# How strong is the field inside a void in an interlayer dielectric?

**Question**

I have a model interlayer dielectric between two wide, parallel metal plates on a chip. The film is 500 nm thick, the voltage across it is 20 V, and I assume a relative permittivity $\varepsilon=$ 4. Deep in the film sits one empty void, small in every dimension compared with its distance to the plates. It is a spheroid with its symmetry axis along the applied field.

1. What is the field in the void if it is a long needle, a sphere or a flat disc?
2. I also tried cutting the cavity out while keeping the surrounding polarisation frozen. What does that give, and why does it disagree for the sphere?
3. My design limit for the field in the void is 0.1 V/nm. Which voltage respects it for every such spheroid?

**Answer**

I use SI units and treat the dielectric as linear, isotropic and uniform, with no free charge in it or on the void surface. $E$ is the field far from the void, and all fields are components along the plate normal $z$:

$$E=\frac{V}{t}$$

This is 20 V / 500 nm = 0.0400 V/nm.

### Step 1: the shape factor

Take a spheroid in vacuum with uniform polarisation $P$ along its axis. Its semi-axis is $c$ along $z$ and $a$ across it. By the ellipsoid theorem the field of its bound charge is uniform inside, so it suffices to find it at the centre. The surface charge density is $Pn_z$, where $\mathbf n$ is the outward normal, and Coulomb's law gives

$$E_{\rm dep}=-\frac{LP}{\varepsilon_0},\qquad L=\frac1{4\pi}\oint\frac{n_z\cos\theta}{r^2}\,dS .$$

Here $r$ and $\theta$ are the distance from the centre and the angle from $z$. Since $\mathbf n$ is parallel to $(x/a^2,\,y/a^2,\,z/c^2)$, an element of solid angle $d\Omega$ satisfies $n_z\,dS/r^2=(rz/c^2)\,d\Omega$. With $w=\cos\theta$, $q=c/a$ and $1/r^2=w^2/c^2+(1-w^2)/a^2$,

$$L=\int_0^1\frac{w^2\,dw}{w^2+q^2(1-w^2)} .$$

The three shapes follow:

- **Needle**, $q\to\infty$: $L\to0$.
- **Sphere**, $q=1$: $L=1/3$.
- **Disc**, $q\to0$: $L\to1$.

### Step 2: the real void

Inside the void $D=\varepsilon_0E_c$. Write this as if the dielectric filled all space and the void carried an extra polarisation $P^*$:

$$\varepsilon_0E_c=\varepsilon_0\varepsilon E_c+P^*,\qquad P^*=-\varepsilon_0(\varepsilon-1)E_c .$$

The field of $P^*$ obeys the vacuum equations of Step 1 with $\varepsilon_0$ replaced by $\varepsilon_0\varepsilon$. Therefore

$$E_c=E-\frac{LP^*}{\varepsilon_0\varepsilon}=E+\frac{L(\varepsilon-1)}{\varepsilon}E_c ,$$

$$\boxed{E_c=\frac{\varepsilon E}{\varepsilon-L(\varepsilon-1)}}$$

This becomes $E$ for the needle, $3\varepsilon E/(2\varepsilon+1)$ for the sphere and $\varepsilon E$ for the disc.

### Step 3: the frozen cavity

Before anything is removed, the dielectric has the uniform polarisation

$$P=\varepsilon_0(\varepsilon-1)E,$$

which is 0.00106 C/m². Now remove the material in the cavity region, holding the polarisation elsewhere and the charges on the plates fixed. The removed piece contributed $-LP/\varepsilon_0$ to the field $E$, so what remains is

$$E_v=E+\frac{LP}{\varepsilon_0}=\left[1+L(\varepsilon-1)\right]E .$$

### Step 4: numbers

| Shape | $L$ | Real void $E_c$ (V/nm) | Frozen cavity $E_v$ (V/nm) |
|---|---:|---:|---:|
| Needle | 0 | 0.0400 | 0.0400 |
| Sphere | 1/3 | 0.0533 | 0.0800 |
| Disc | 1 | 0.160 | 0.160 |

The needle and disc entries are the limits $L\to0$ and $L\to1$.

The two calculations answer different questions. In the real void the surrounding dielectric polarises anew in response to the cavity; in the frozen one it may not. Subtracting the formulas gives

$$E_v-E_c=\frac{L(1-L)(\varepsilon-1)^2}{\varepsilon-L(\varepsilon-1)}\,E .$$

The difference vanishes at $L=0$ and $L=1$, but is positive for the sphere when $\varepsilon>1$. For your physical void, use $E_c$.

$L$, the shape factor, runs from 0 (needle) to 1 (disc) in the plot of both fields, with the voltage held at 20 V, the thickness at 500 nm and $\varepsilon$ at 4. The frozen-cavity field rises along a straight line, while the real field stays below it and catches up only at the disc limit.

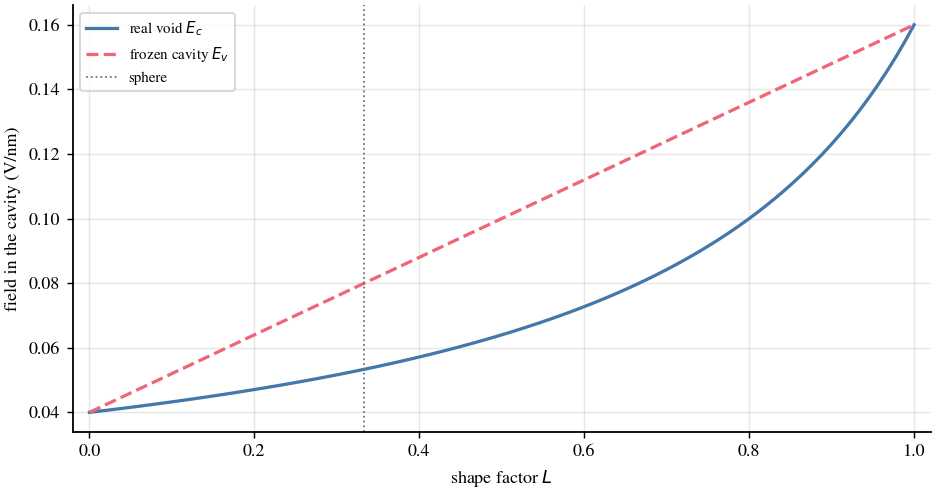

### Step 5: the voltage limit

For $\varepsilon>1$ the denominator of $E_c$ falls as $L$ rises, so the field grows towards the disc limit $\varepsilon E$. Every spheroid in your question therefore respects the limit $E_{\max}$ if

$$\frac{\varepsilon V}{t}\le E_{\max}\quad\Longrightarrow\quad V\le\frac{E_{\max}t}{\varepsilon}.$$

The bound is (0.1 V/nm × 500 nm) / 4 = **12.5 V**. At your 20 V the spherical void is within the design limit, while the disc-shaped void exceeds it.